\noindent\textbf{Student:} You claim that the mean electron mobility in a thick disordered channel follows
\begin{equation}
\bar\mu\equiv\mu_0\frac{Q_{\rm free}}{Q}\propto (V_G-V_T)^{2(T_0/T-1)},\qquad T_0>T .
\end{equation}
The traps set $T_0$ and the gate sets the charge. Where does the factor 2 come from?

\medskip\noindent\textbf{Lecturer:} From Poisson's equation. First, the conventions. The insulator is at $x=0$ and the channel fills $x>0$. The elementary charge is $q>0$, and $Q$ is the magnitude of the induced electron charge per area, with $Q=C_{\rm ox}(V_G-V_T)$. Electrons above the mobility edge $E_c$ move with a constant mobility $\mu_0$ and carry the charge $Q_{\rm free}$; trapped electrons do not move. The drain voltage is small, and no current flows along $x$, so the Fermi energy $E_F$ is independent of $x$. I write
\begin{equation}
\eta(x)=E_F-E_c(x)<0,\qquad \gamma=\frac{T_0}{T}>1 .
\end{equation}

\noindent\textbf{Student:} And the traps?

\medskip\noindent\textbf{Lecturer:} They have the density of states $(N_t/kT_0)\,e^{(E-E_c)/kT_0}$ below $E_c$. Multiply by the Fermi function and integrate. With $z=(E-E_F)/kT$ and the upper limit moved to infinity,
\begin{equation}
n_t=\frac{N_t}{\gamma}\,e^{\eta/kT_0}\int_{-\infty}^{\infty}\frac{e^{z/\gamma}}{1+e^{z}}\,dz
= B N_t\,e^{\eta/kT_0},\qquad B=\frac{\pi/\gamma}{\sin(\pi/\gamma)} .
\end{equation}
The integral converges at large $z$ because $\gamma>1$. Free electrons obey Boltzmann statistics with an effective density of states $N_c$:
\begin{equation}
n_f=N_c\,e^{\eta/kT}\propto n_t^{\gamma}.
\end{equation}

\noindent\textbf{Student:} You moved the upper limit past the mobility edge, where the tail has ended. What did that add?

\medskip\noindent\textbf{Lecturer:} Bound it. The Fermi function is smaller than $e^{-(E-E_F)/kT}$, so the added part is smaller than $N_t e^{\eta/kT}/(\gamma-1)$. Relative to $n_t$ it is below
\begin{equation}
r=\frac{e^{\eta(1/kT-1/kT_0)}}{B(\gamma-1)},
\end{equation}
which tends to zero as $E_F$ moves down from the edge, since $T_0>T$. I drop this part, and we shall put a number on $r$ at the end.

\subsection*{First derivation: integrate over the density}

\noindent\textbf{Lecturer:} Trapped charge dominates, so Poisson's equation contains $n_t$ alone. An electron's band energy falls where the electrostatic potential rises, which gives
\begin{equation}
\frac{d^2\eta}{dx^2}=\frac{q^2 n_t}{\varepsilon},
\end{equation}
with $\varepsilon$ the permittivity of the channel. Multiply by $d\eta/dx$ and use $dn_t/dx=(n_t/kT_0)\,d\eta/dx$:
\begin{equation}
\frac{d}{dx}\left[\frac12\left(\frac{d\eta}{dx}\right)^2\right]=\frac{q^2kT_0}{\varepsilon}\,\frac{dn_t}{dx}.
\end{equation}
In a thick channel both the field and $n_t$ vanish at great depth, so the constant of integration is zero. The electron density falls with depth, hence
\begin{equation}
\frac{d\eta}{dx}=-q\sqrt{\frac{2kT_0n_t}{\varepsilon}} .
\end{equation}
Gauss's law at the insulator gives $Q=-(\varepsilon/q)\,d\eta/dx$ at $x=0$. With the subscript $s$ for values there,
\begin{equation}
Q=\sqrt{2\varepsilon kT_0\,n_{ts}},\qquad n_{ts}=\frac{Q^2}{2\varepsilon kT_0}.
\end{equation}

\noindent\textbf{Student:} So doubling the charge makes the surface density four times as large. Then $n_{fs}/n_{ts}\propto n_{ts}^{\gamma-1}\propto Q^{2(\gamma-1)}$, and we are finished?

\medskip\noindent\textbf{Lecturer:} That is the ratio at the surface. The mobility needs the ratio of the two total charges, and the two densities have different depth profiles. Turn the depth integral into one over $n_t$. From the slope of $\eta$,
\begin{equation}
dx=-\frac1q\sqrt{\frac{\varepsilon kT_0}{2}}\;n_t^{-3/2}\,dn_t .
\end{equation}
Insert $n_f=n_{fs}(n_t/n_{ts})^{\gamma}$:
\begin{equation}
Q_{\rm free}=q\int_0^\infty n_f\,dx
=\sqrt{\frac{\varepsilon kT_0}{2}}\;\frac{n_{fs}}{n_{ts}^{\gamma}}\int_0^{n_{ts}}n_t^{\gamma-3/2}\,dn_t
=\frac{\sqrt{2\varepsilon kT_0}}{2\gamma-1}\;\frac{n_{fs}}{\sqrt{n_{ts}}} .
\end{equation}
Divide by $Q$:
\begin{equation}
\frac{Q_{\rm free}}{Q}=\frac{1}{2\gamma-1}\,\frac{n_{fs}}{n_{ts}} .
\end{equation}
Your surface ratio has the right power, and the profile contributes the constant $1/(2\gamma-1)$. Written out,
\begin{equation}
\bar\mu=\frac{\mu_0}{2\gamma-1}\,\frac{N_c}{BN_t}
\left[\frac{C_{\rm ox}^2(V_G-V_T)^2}{2\varepsilon kT_0\,BN_t}\right]^{\gamma-1}
\propto (V_G-V_T)^{2(T_0/T-1)} .
\end{equation}

\noindent\textbf{Student:} If I take the mobility from the slope of the transfer curve instead, do I get another exponent?

\medskip\noindent\textbf{Lecturer:} The same exponent with another constant. The slope measures $\mu_0\,dQ_{\rm free}/dQ$. Since $Q_{\rm free}\propto Q^{2\gamma-1}$, this is $(2\gamma-1)\bar\mu=\mu_0 n_{fs}/n_{ts}$, which is your surface ratio.

\subsection*{Second derivation: rescale one solution}

\noindent\textbf{Student:} The first route hangs on the trick of multiplying by the slope. Can you get the exponent without it?

\medskip\noindent\textbf{Lecturer:} Yes, by a symmetry of the equation. Choose any reference density $n_r$, let $n_{fr}$ be the free density where $n_t=n_r$, and define
\begin{equation}
n_t=n_r e^{u},\qquad n_f=n_{fr}e^{\gamma u},\qquad \xi=\frac{x}{\ell},\qquad \ell^2=\frac{\varepsilon kT_0}{q^2n_r}.
\end{equation}
Poisson's equation becomes
\begin{equation}
\frac{d^2u}{d\xi^2}=e^{u}.
\end{equation}
Suppose $u_1(\xi)$ solves it. For any $\lambda>0$ so does
\begin{equation}
u_\lambda(\xi)=u_1(\lambda\xi)+2\ln\lambda ,
\end{equation}
because two derivatives bring down $\lambda^2$ on the left, and the added logarithm multiplies the exponential on the right by $\lambda^2$. Compressing the profile by $\lambda$ therefore raises the trapped density by $\lambda^2$.

\medskip\noindent\textbf{Student:} You need a solution to start from.

\medskip\noindent\textbf{Lecturer:} Take $u_1=\ln 2-2\ln(1+\xi)$. Its second derivative is $2/(1+\xi)^2$, which equals $e^{u_1}$, and its slope vanishes at great depth. Now follow the charges. The gate charge is proportional to the surface slope:
\begin{equation}
Q=-\frac{\varepsilon kT_0}{q\ell}\,\frac{du_\lambda}{d\xi}\bigg|_{0}=\frac{2\varepsilon kT_0}{q\ell}\,\lambda .
\end{equation}
For the free charge, substitute $y=\lambda\xi$:
\begin{equation}
Q_{\rm free}=qn_{fr}\ell\int_0^\infty e^{\gamma u_\lambda}\,d\xi
=qn_{fr}\ell\,\lambda^{2\gamma-1}\int_0^\infty e^{\gamma u_1(y)}\,dy .
\end{equation}
The last integral is finite for $\gamma>1/2$ and does not contain $\lambda$. Therefore
\begin{equation}
\frac{Q_{\rm free}}{Q}\propto\lambda^{2\gamma-2}\propto Q^{2(\gamma-1)}\propto (V_G-V_T)^{2(T_0/T-1)} .
\end{equation}

\noindent\textbf{Student:} You have shown this for one family of profiles. What stops the channel from choosing a profile outside it?

\medskip\noindent\textbf{Lecturer:} Uniqueness. Let $u_a$ and $u_b$ have the same surface slope, and let both slopes vanish at great depth. Put $w=u_a-u_b$ and suppose $w(0)>0$. Then $w''=e^{u_a}-e^{u_b}>0$ as long as $w>0$. The slope $w'$ starts at zero and rises, so $w$ grows and stays positive, and $w'$ cannot return to zero. That contradicts the condition at great depth. Exchanging the names excludes $w(0)<0$. Hence $w(0)=0$ and $w'(0)=0$, and the two solutions coincide. Each gate charge has one profile, and varying $\lambda$ reaches every $Q>0$.

\medskip\noindent\textbf{Student:} Does the constant agree as well?

\medskip\noindent\textbf{Lecturer:} The remaining integral is $2^\gamma/(2\gamma-1)$, and the surface value is $n_{ts}=2\lambda^2n_r$. Inserting both returns $n_{fs}/[(2\gamma-1)n_{ts}]$, as before.

\subsection*{A transistor in numbers}

\noindent\textbf{Student:} Put in a hydrogenated amorphous silicon transistor.

\medskip\noindent\textbf{Lecturer:} A model of one, with $kT_0=$ 30 meV at 200 K. I assume a channel permittivity of 12 and an insulator permittivity of 7, both relative to vacuum, an insulator thickness of 300 nm, $N_t=$ 0.1 nm$^{-3}$, $N_c=$ 0.02 nm$^{-3}$ and $\mu_0=$ 10 cm$^2$/(V\,s). Then $\gamma=$ 1.74 and the exponent is 1.48. Raising $V_G-V_T$ from 2 V to 4 V lifts the model's mean mobility from 0.00241 to 0.00673 cm$^2$/(V\,s), a factor of 2.79.

\medskip\noindent\textbf{Student:} And the parts you dropped?

\medskip\noindent\textbf{Lecturer:} Test them at the surface for the larger voltage, where $\eta$ is highest. There $E_F$ lies 169 meV below the mobility edge. The bound $r$ is 1.1\%, and $n_f/n_t$ is 0.17\%. Both ratios fall with depth, because both vary as $e^{\eta(1/kT-1/kT_0)}$.

\subsection*{What each route assumes}

\noindent\textbf{Student:} Then let me sort the premises. Which ones do the routes share?

\medskip\noindent\textbf{Lecturer:} Both use these:
\begin{itemize}
\item an exponential tail with $T_0>T$, and $E_F$ far enough below $E_c$ for the two exponential laws of $n_t$ and $n_f$;
\item equilibrium across the channel, and trapped charge alone in Poisson's equation;
\item constant $\mu_0$, $\varepsilon$ and $V_T$, and $Q=C_{\rm ox}(V_G-V_T)$;
\item a channel so thick that field and charge vanish at its far side.
\end{itemize}

\noindent\textbf{Student:} How thick is that?

\medskip\noindent\textbf{Lecturer:} The solution reads $n_t=n_{ts}/(1+x/a)^2$ with $a=\ell/\lambda=2\varepsilon kT_0/(qQ)$. The fraction of $Q$ that lies deeper than $d$ is $a/(a+d)$, so the thickness must be large compared with $a$. In the model, $a$ is 15.4 nm at 2 V and 7.71 nm at 4 V. The smallest gate voltage in the range sets the demand.

Compared with the trapped density at $V_G-V_T=$ 2 V, that at 4 V starts four times as high at the insulator and falls to a quarter of its surface value in half the depth. Both profiles are plotted against $x$ for the model transistor at 200 K with $kT_0=$ 30 meV, and the vertical lines mark $a$. Far from the insulator the two curves approach each other, so most of the added charge sits close to the surface.

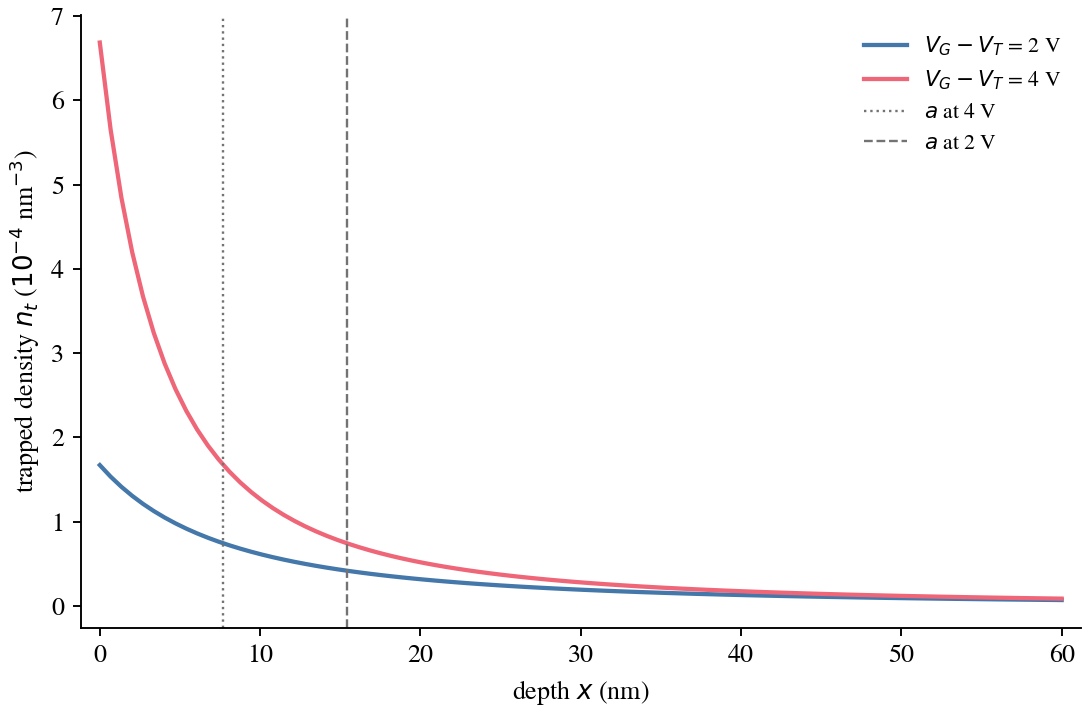

\medskip\noindent\textbf{Student:} And where do the routes differ?

\medskip\noindent\textbf{Lecturer:} The first assumes that $n_t$ depends on position through $\eta$ alone and falls steadily with depth, so that it can replace $x$ as the variable of integration. Its multiplication by the slope does not need an exponential; the exponential enters when the integrals are evaluated. The second needs the exponential from the start, because a shift of $u$ must multiply the trapped density by a constant. It also needs a half-space without a length of its own, since a fixed film thickness would not shrink with the profile. In return it requires one known solution, its uniqueness and a finite integral for the free charge, and the exponent follows without evaluating that integral.